# Relaxation depth of preferential sputtering: limits and scaling

When the two components of an alloy have different sputter yields, the surface composition drifts until atoms leave in the proportion in which the bulk supplies them. In the mixed-layer model set out below, the surface fraction of component A tends to $y_\infty$, and small deviations from it decay with eroded depth $z$ as $e^{-z/\lambda}$, where

$$
y_\infty=\frac{x}{x+r(1-x)},\qquad \lambda=\frac{w\,r}{[x+r(1-x)]^2}. \tag{1}
$$

Here $x$ is the bulk atomic fraction of A, $w$ is the thickness of the mixed layer, and $r=Y_A/Y_B$ is the ratio of the elemental yields. We call $\lambda$ the relaxation depth.

## 1. Model and conventions

The results on this page hold under five premises.

1. The alloy is a continuum of A and B with a planar surface. Its atomic density $n$ does not depend on composition, and its bulk fraction $0<x<1$ is uniform except in section 7.
2. The ion beam keeps a surface layer of constant thickness $w$ uniformly mixed, with a fraction $y$ of A. Atoms cross the back of this layer through its advance into the bulk and by no other process.
3. A constant ion flux $J$ removes $JY_Ay$ atoms of A and $JY_B(1-y)$ atoms of B per unit area and time. The yields $Y_A$ and $Y_B$ are positive constants.
4. Implanted ions take up no volume, and sputtered atoms do not return.
5. Sputtering starts at time $t=0$ with $y=x$. The eroded depth $z$ is the distance from the original surface to the present one.

Adding the two partial fluxes gives the erosion speed $v=dz/dt$. The share of A in the total is the fraction $f$ in the sputtered flux:

$$
v=\frac{JY_B}{n}\,[1+(r-1)y],\qquad f(y)=\frac{ry}{1+(r-1)y}. \tag{2}
$$

When the surface recedes by $dz$, the back of the layer advances by the same distance. Per unit area the layer takes in $nx\,dz$ atoms of A and loses $nf\,dz$. It holds $nwy$ of them, so

$$
w\,\frac{dy}{dz}=x-f(y). \tag{3}
$$

## 2. Dimensional analysis

Equations (2) and (3) keep their form when atoms or ions are counted in other units, for instance in moles. We may therefore treat length, time, atom number and ion number as four independent dimensions.

| Parameter | Dimension |
|---|---|
| $w$ | length |
| $n$ | atoms / length³ |
| $J$ | ions / (length² time) |
| $Y_A$, $Y_B$ | atoms / ion |
| $x$ | none |

Six parameters and four dimensions leave two independent dimensionless groups, which we take as $x$ and $r$. To build a length, note that $J$ is the one parameter containing time, so it must drop out. Ion number then forces the yields to enter as their ratio. That leaves $n$ as the one parameter containing atom number, so it drops out too. The relaxation depth and the relaxation time $\tau$ must have the forms

$$
\lambda=w\,F(x,r),\qquad \tau=\frac{nw}{JY_B}\,G(x,r). \tag{4}
$$

By the same argument, $y$ is a function of $z/w$, $x$ and $r$. Doubling $J$ at fixed $w$ and fixed yields halves every time and leaves the depth profile unchanged. Doubling $w$ stretches the profile by a factor of two. For a uniform alloy the parameters $w$, $n$ and $J$ thus set scales and have no crossovers of their own.

Exchanging the labels A and B cannot change a depth, so $F(x,r)=F(1-x,1/r)$. Each limit found below has a mirror image under this exchange.

## 3. Solving the balance

We abbreviate

$$
D=x+r(1-x),\qquad p=x(1-x).
$$

### Steady state and small deviations

The right side of (3) vanishes when $f=x$, so the steady sputtered flux has the bulk composition. Solving $f(y_\infty)=x$ gives $y_\infty=x/D$, and hence $1+(r-1)y_\infty=r/D$. The slope of $f$ at this point is

$$
f'(y_\infty)=\frac{r}{[1+(r-1)y_\infty]^2}=\frac{D^2}{r}.
$$

A small deviation $\delta y=y-y_\infty$ obeys $w\,d(\delta y)/dz=-(D^2/r)\,\delta y$. It decays over the depth $\lambda=wr/D^2$, which proves (1) and identifies $F=r/D^2$.

### The whole transient

Multiplying (3) by $v$ cancels the denominator of $f$ and leaves an equation that is linear in $y$ for deviations of any size:

$$
\frac{dy}{dt}=\frac{JY_B}{nw}\,(x-Dy).
$$

The total change of the surface fraction is $x-y_\infty=p(r-1)/D$, so the surface becomes richer in the component of lower yield. The part of this change still to come is

$$
u\equiv\frac{y-y_\infty}{x-y_\infty}=e^{-t/\tau},\qquad \tau=\frac{nw}{JY_BD}, \tag{5}
$$

which identifies $G=1/D$. Inserting $y=y_\infty+(x-y_\infty)u$ into (2) gives

$$
v=v_\infty(1+\kappa u),\qquad v_\infty=\frac{JY_B}{n}\,\frac{r}{D},\qquad \kappa=\frac{p\,(r-1)^2}{r}. \tag{6}
$$

It follows that $\lambda=v_\infty\tau$. Since $\kappa>0$ for $r\ne1$, erosion starts faster than its steady rate by the factor $1+\kappa$, whichever component has the higher yield. Integrating (6) over time yields

$$
\frac{z}{\lambda}=-\ln u+\kappa(1-u). \tag{7}
$$

Rearranged, this reads $\kappa u\,e^{\kappa u}=\kappa e^{\kappa-z/\lambda}$. With $W$ the principal branch of the Lambert function, defined by $We^W=$ its argument, the profile is $u=W(\kappa e^{\kappa-z/\lambda})/\kappa$.

Equation (7) gives $du/dz=-u/[\lambda(1+\kappa u)]$. Together with (3) this fixes the composition of the sputtered flux:

$$
f-x=\frac{p\,(r-1)D}{r}\,\frac{u}{1+\kappa u}. \tag{8}
$$

Integrating (3) over all depths gives the sum rule $\int_0^\infty(f-x)\,dz=w(x-y_\infty)$. The excess of A in the sputtered flux equals the amount of A that the layer loses.

## 4. Limits of the yield ratio

### The crossover variable

Removing a slab of bulk alloy takes an ion dose proportional to $x/Y_A+(1-x)/Y_B$. The ratio of the dose spent on B to the dose spent on A is

$$
q=\frac{r(1-x)}{x}.
$$

With $D=x(1+q)$, equation (1) becomes

$$
y_\infty=\frac{1}{1+q},\qquad \frac{\lambda}{w}=\frac{1}{p}\,\frac{q}{(1+q)^2}=\frac{y_\infty(1-y_\infty)}{x(1-x)}. \tag{9}
$$

Plots of $p\lambda/w$ against $q$ therefore fall on one curve for all compositions. The local scaling exponent is

$$
\frac{\partial\ln\lambda}{\partial\ln r}=\frac{1-q}{1+q}, \tag{10}
$$

which runs from $+1$ at small $q$ to $-1$ at large $q$.

### Small yield ratio, $q\ll1$

Expanding (9) in $q$ gives

$$
y_\infty=1-q+O(q^2),\qquad \lambda=\frac{wr}{x^2}\,\bigl[1-2q+O(q^2)\bigr]. \tag{11}
$$

The surface is almost pure A. As $r\to0$ at fixed $Y_B$, the time $\tau$ tends to the finite value $nw/(JY_Bx)$ while $v_\infty$ vanishes in proportion to $r$. The relaxation depth is short because erosion has nearly stopped.

### Large yield ratio, $q\gg1$

Expanding in $1/q$ gives

$$
y_\infty=\frac1q-\frac1{q^2}+O(q^{-3}),\qquad \lambda=\frac{w}{r(1-x)^2}\Bigl[1-\frac2q+O(q^{-2})\Bigr]. \tag{12}
$$

The surface is almost pure B. As $r\to\infty$ at fixed $Y_B$, the speed $v_\infty$ tends to the finite value $JY_B/[n(1-x)]$ while $\tau$ falls as $1/r$. Here the relaxation depth is short because the layer loses its A quickly.

### The maximum between them

The exponent (10) changes sign at $q=1$, where the steady surface is half A and half B. At fixed $x$ the relaxation depth has its maximum there:

$$
r_*=\frac{x}{1-x},\qquad \lambda_{\max}=\frac{w}{4x(1-x)}. \tag{13}
$$

The leading terms of (11) and (12) cross at the same point, at four times the height of the maximum. Setting $q/(1+q)^2=1/8$ locates the half-maximum points at $r=(3\pm2\sqrt2)\,r_*$.

Equation (9) for $\lambda$ is unchanged by $q\to1/q$, so the ratios $r$ and $r_*^2/r$ give the same relaxation depth. A value of $\lambda/w$ below the maximum thus leaves two candidates for $r$, one with $y_\infty>1/2$ and one with $y_\infty<1/2$.

### Nearly equal yields

With $r=1+\epsilon$ we have $D=1+(1-x)\epsilon$, and

$$
x-y_\infty=p\,\epsilon+O(\epsilon^2),\qquad \frac{\lambda}{w}=1-(1-2x)\,\epsilon+(1-x)(1-3x)\,\epsilon^2+O(\epsilon^3). \tag{14}
$$

The amplitude of the transient vanishes as $\epsilon\to0$, but its depth scale tends to $w$. To first order, lowering the yield of the minority component lengthens the relaxation. Since $\lambda=w$ at $r=1$, the symmetry above gives $\lambda=w$ at $r=r_*^2$ as well, and $\lambda$ exceeds $w$ between these two ratios.

## 5. Limits of the composition

For dilute A we write $D=r[1-x(r-1)/r]$ and expand:

$$
y_\infty=\frac xr\Bigl[1+\frac{r-1}{r}\,x+O(x^2)\Bigr],\qquad \lambda=\frac wr\Bigl[1+\frac{2(r-1)}{r}\,x+O(x^2)\Bigr]. \tag{15}
$$

To leading order the layer holds $1/r$ times the bulk fraction of A, and the relaxation depth is $w$ times the same factor. The expansion parameter is $x|r-1|/r$. For $r\ll1$ the dilute form therefore requires $x\ll r$, which is a stronger condition than $x\ll1$.

The mirror image, for dilute B, is

$$
\lambda=wr\,\bigl[1-2(r-1)(1-x)+O\bigl((1-x)^2\bigr)\bigr]. \tag{16}
$$

Because $D$ is linear in $x$, the relaxation depth moves monotonically from $w/r$ to $wr$ as $x$ goes from 0 to 1. The crossover $q=1$ lies at $x_*=r/(1+r)$. Differentiating (1) shows that $\lambda/w=\partial y_\infty/\partial x$. As $y_\infty$ runs from 0 to 1 with $x$, the average of $\lambda$ over all compositions equals $w$ for every $r$.

The limits $x\to0$ and $r\to0$ do not commute. Taking $x\to0$ first gives $w/r$, which then diverges. Taking $r\to0$ first gives zero. The two orders approach the corner from opposite sides of the ridge $q=1$, whose height (13) grows as $w/(4x)$.

## 6. Limits of the transient's shape

By (7), the shape of $u$ as a function of $\zeta=z/\lambda$ is set by the single number $\kappa$. The depth at which $u$ has fallen to $1/e$ is

$$
z_e=\lambda\,\bigl[1+(1-e^{-1})\,\kappa\bigr]. \tag{17}
$$

### Small and large depth

Differentiating $du/d\zeta=-u/(1+\kappa u)$ once more gives $d^2u/d\zeta^2=u/(1+\kappa u)^3$. Near the original surface, where $u=1$, this yields

$$
u=1-\frac{\zeta}{1+\kappa}+\frac{\zeta^2}{2(1+\kappa)^3}+O(\zeta^3).
$$

At large depth we write (7) as $u=e^{\kappa-\zeta}e^{-\kappa u}$ and iterate for $\kappa u\ll1$:

$$
u=e^{\kappa-\zeta}\,\bigl[1-\kappa e^{\kappa-\zeta}+\dots\bigr].
$$

The initial slope thus corresponds to the length $(1+\kappa)\lambda$, and the tail to $\lambda$. The condition $\kappa u\ll1$ states how small a deviation must be for (1) to describe its decay. The tail is displaced to greater depth by

$$
\Lambda=\kappa\lambda=\frac{w\,p\,(r-1)^2}{D^2}. \tag{18}
$$

Equations (5) and (7) also give $z-v_\infty t=\Lambda(1-u)$. A depth scale obtained by multiplying time by the steady speed therefore falls short by $\Lambda$ once the transient is over.

### Weak nonlinearity, $\kappa\ll1$

Inserting $u=e^{-\zeta}$ into the term of (7) that contains $\kappa$ gives

$$
u=e^{-\zeta}\,\bigl[1+\kappa(1-e^{-\zeta})+O(\kappa^2)\bigr].
$$

The whole transient is then a single exponential in depth, up to a relative correction of order $\kappa$.

### Strong nonlinearity, $\kappa\gg1$

Dividing (7) by $\kappa$ gives $u=1-z/\Lambda-(\ln u)/\kappa$. One iteration yields

$$
u\simeq1-\frac z\Lambda-\frac1\kappa\ln\Bigl(1-\frac z\Lambda\Bigr),
$$

provided the last term is small compared with $1-z/\Lambda$. The profile is a linear ramp of length $\Lambda$. It turns into the exponential tail near $u=1/\kappa$, where the two terms of $1+\kappa u$ are equal. Expanding (18) at the two extremes of $r$ gives

$$
\Lambda\simeq w\,\frac{1-x}{x}\Bigl[1-\frac{2r}{x}\Bigr]\quad(r\to0),\qquad \Lambda\simeq w\,\frac{x}{1-x}\Bigl[1-\frac{2}{r(1-x)}\Bigr]\quad(r\to\infty). \tag{19}
$$

The first limit also follows from counting atoms. If no A leaves, the layer must collect $nw(1-x)$ further atoms of A per unit area from a bulk that supplies $nx$ per unit depth. Thus $\lambda$ vanishes at both extremes of $r$, while $z_e$ tends to the finite value $(1-e^{-1})\Lambda$.

### The crossover $\kappa=1$

The condition $p(r-1)^2=r$ has the roots

$$
r_\pm=1+\frac{1\pm\sqrt{1+4p}}{2p},\qquad r_+r_-=1, \tag{20}
$$

and $\kappa<1$ between them. For $x\ll1$ they approach $1/x$ and $x$. At the maximum of $\lambda$, substituting $r_*$ into (6) gives $\kappa=(1-2x)^2$. For dilute A ($x\ll1$) the lower crossover of the shape therefore lies close to the maximum of the relaxation depth.

## 7. Limits of the feature size

A bulk composition that varies with depth brings in a second length. Let it be $x+\delta x(\xi)$ at distance $\xi$ below the original surface, with $\delta x$ small enough for (3) to be linearised, and let the initial transient be over. The layer takes in material from $\xi=z+w$. Using $\delta f=(w/\lambda)\,\delta y$, we obtain

$$
\lambda\,\frac{d(\delta f)}{dz}+\delta f=\delta x(z+w).
$$

For $\delta x=a\cos k\xi$ the periodic solution is

$$
\delta f=\frac{a}{\sqrt{1+k^2\lambda^2}}\,\cos\bigl[k(z+w)-\arctan k\lambda\bigr]. \tag{21}
$$

For long periods, $k\lambda\ll1$, the amplitude is $a(1-k^2\lambda^2/2+\dots)$ and the phase is $k(z+w-\lambda)$ to first order. Such a feature appears in the sputtered flux displaced from its true depth by $\lambda-w$, too deep if $\lambda>w$ and too shallow if $\lambda<w$. For short periods, $k\lambda\gg1$, the amplitude is $(a/k\lambda)[1-1/(2k^2\lambda^2)+\dots]$. The crossover lies at the period $2\pi\lambda$, where the amplitude is $a/\sqrt2$.

## 8. Numbers for a model AlCu line

We take A as Cu and B as Al, with 4 atomic percent Cu, so that $x=$ 0.04. The ion flux is 5 × 10¹⁴ cm⁻² s⁻¹. The other parameters are assumed: a layer thickness $w=$ 3 nm, an atomic density $n=$ 6 × 10²² cm⁻³, a yield $Y_B=$ 2 and a yield ratio $r=$ 0.5. The results are those of this model line.

### The reference case

| Quantity | Equation | Value |
|---|---|---|
| Steady surface fraction of Cu, $y_\infty$ | (1) | 7.69 % |
| Initial fraction of Cu in the flux, $f(x)$ | (2) | 2.04 % |
| Relaxation depth $\lambda$ | (1) | 5.55 nm |
| Relaxation time $\tau$ | (5) | 34.6 s |
| Steady erosion speed $v_\infty$ | (6) | 0.160 nm/s |
| Nonlinearity $\kappa$ | (6) | 0.0192 |
| Depth offset $\Lambda$ | (18) | 0.107 nm |
| Crossover period $2\pi\lambda$ | (21) | 34.9 nm |

With $q=$ 12, the line lies on the large-$q$ side of the maximum, and the exponent (10) is −0.846. Its transient is weakly nonlinear. Slow variations of the Cu content appear too deep by 2.55 nm.

The three expansions that bear on this case give the following depths, to be compared with the full value of 5.55 nm.

| Expansion | Leading term (nm) | With first correction (nm) |
|---|---|---|
| Dilute Cu, (15) | 6 | 5.52 |
| Large $q$, (12) | 6.51 | 5.43 |
| Nearly equal yields, (14) | 3.00 | 4.38 |

The corrected dilute form is the closest, with an error of 0.49 %.

To find when the flux represents the bulk, we require $|f-x|/x=\eta$ for a tolerance $\eta$ below the initial relative deviation. Equation (8) gives $u=\eta/(b-\kappa\eta)$, with $b=(1-x)|r-1|D/r$, and (7) converts this into a depth. For a tolerance of 1 % the depth is 21.8 nm, or 3.93 relaxation depths.

If the Cu content is instead 4 % by mass, atomic masses of 63.546 amu for Cu and 26.982 amu for Al give an atomic fraction of 1.74 %. With the same assumed $w$ and $r$, the relaxation depth is then 5.80 nm.

### Scanning the yield ratio

We now keep $x=$ 0.04 and $w=$ 3 nm and vary the assumed ratio $r$. The maximum (13) lies at $r_*=$ 0.0417 and has the height 19.5 nm. The relaxation depth exceeds half of this between $r=$ 0.00715 and $r=$ 0.243, and it exceeds $w$ between $r=$ 0.00174 and $r=1$. The shape crossovers (20) lie at $r_-=$ 0.0357 and $r_+=$ 28.0.

The table gives the results at $r_*$ and at the assumed ratios 0.001, 0.01, 0.5, 2 and 10.

| $r$ | $y_\infty$ (%) | $\lambda$ (nm) | $\kappa$ | $z_e$ (nm) |
|---|---|---|---|---|
| 0.001 | 97.7 | 1.79 | 38.3 | 45.1 |
| 0.01 | 80.6 | 12.2 | 3.76 | 41.2 |
| 0.0417 | 50 | 19.5 | 0.846 | 30.0 |
| 0.5 | 7.69 | 5.55 | 0.0192 | 5.61 |
| 2 | 2.04 | 1.56 | 0.0192 | 1.58 |
| 10 | 0.415 | 0.323 | 0.311 | 0.386 |

At $r=$ 0.5 and $r=$ 2, the depths $\lambda$ and $z_e$ agree to within 2 %, so one length describes both the transient and its tail. From $r=$ 0.01 to $r=$ 0.001 they move in opposite directions: $\lambda$ shrinks while $z_e$ grows. In the limit $r\to0$ the tail has zero length, the ramp (19) extends over 72 nm, and $z_e$ tends to 45.5 nm.

The yield ratio $r$ is varied in the plot of $\lambda$ and $z_e$, with $x=$ 0.04 and $w=$ 3 nm held fixed. The relaxation depth peaks at $r_*=$ 0.0417 and on either side approaches the leading terms of (11) and (12), which meet at four times the height of the peak. The depth $z_e$ follows $\lambda$ around $r=1$, where $\kappa\ll1$, but levels off at both extremes of $r$, where the ramp (19) sets the length of the transient.

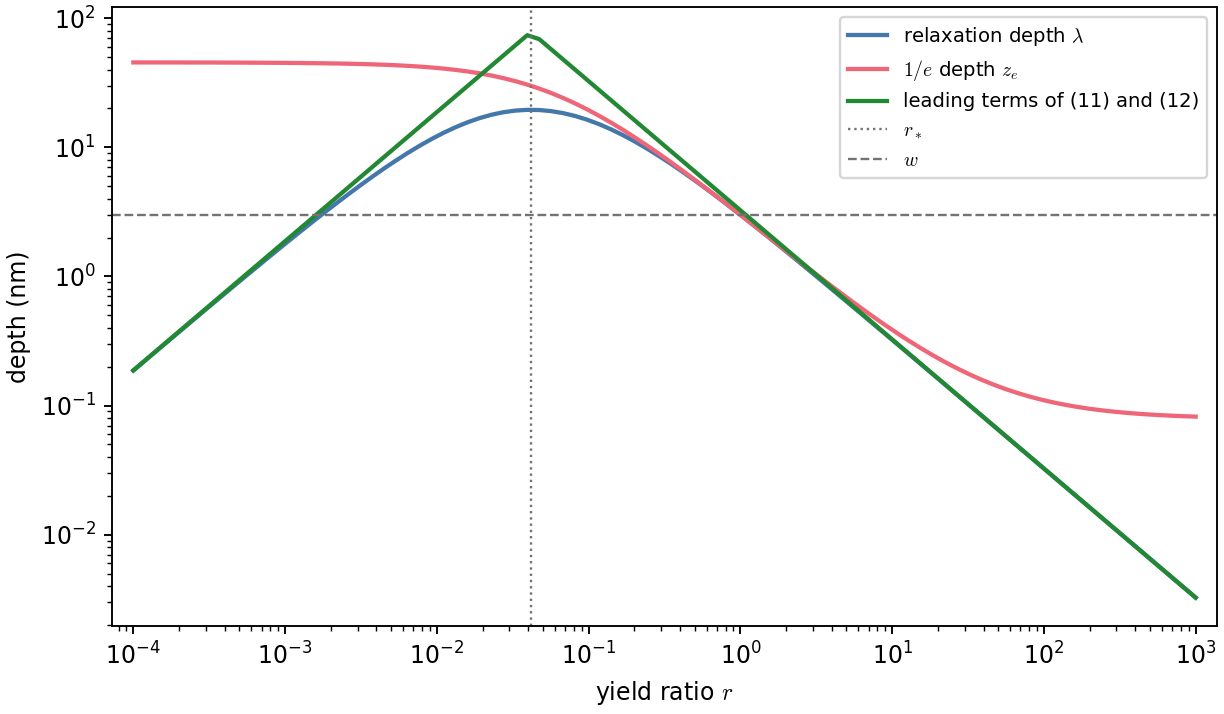

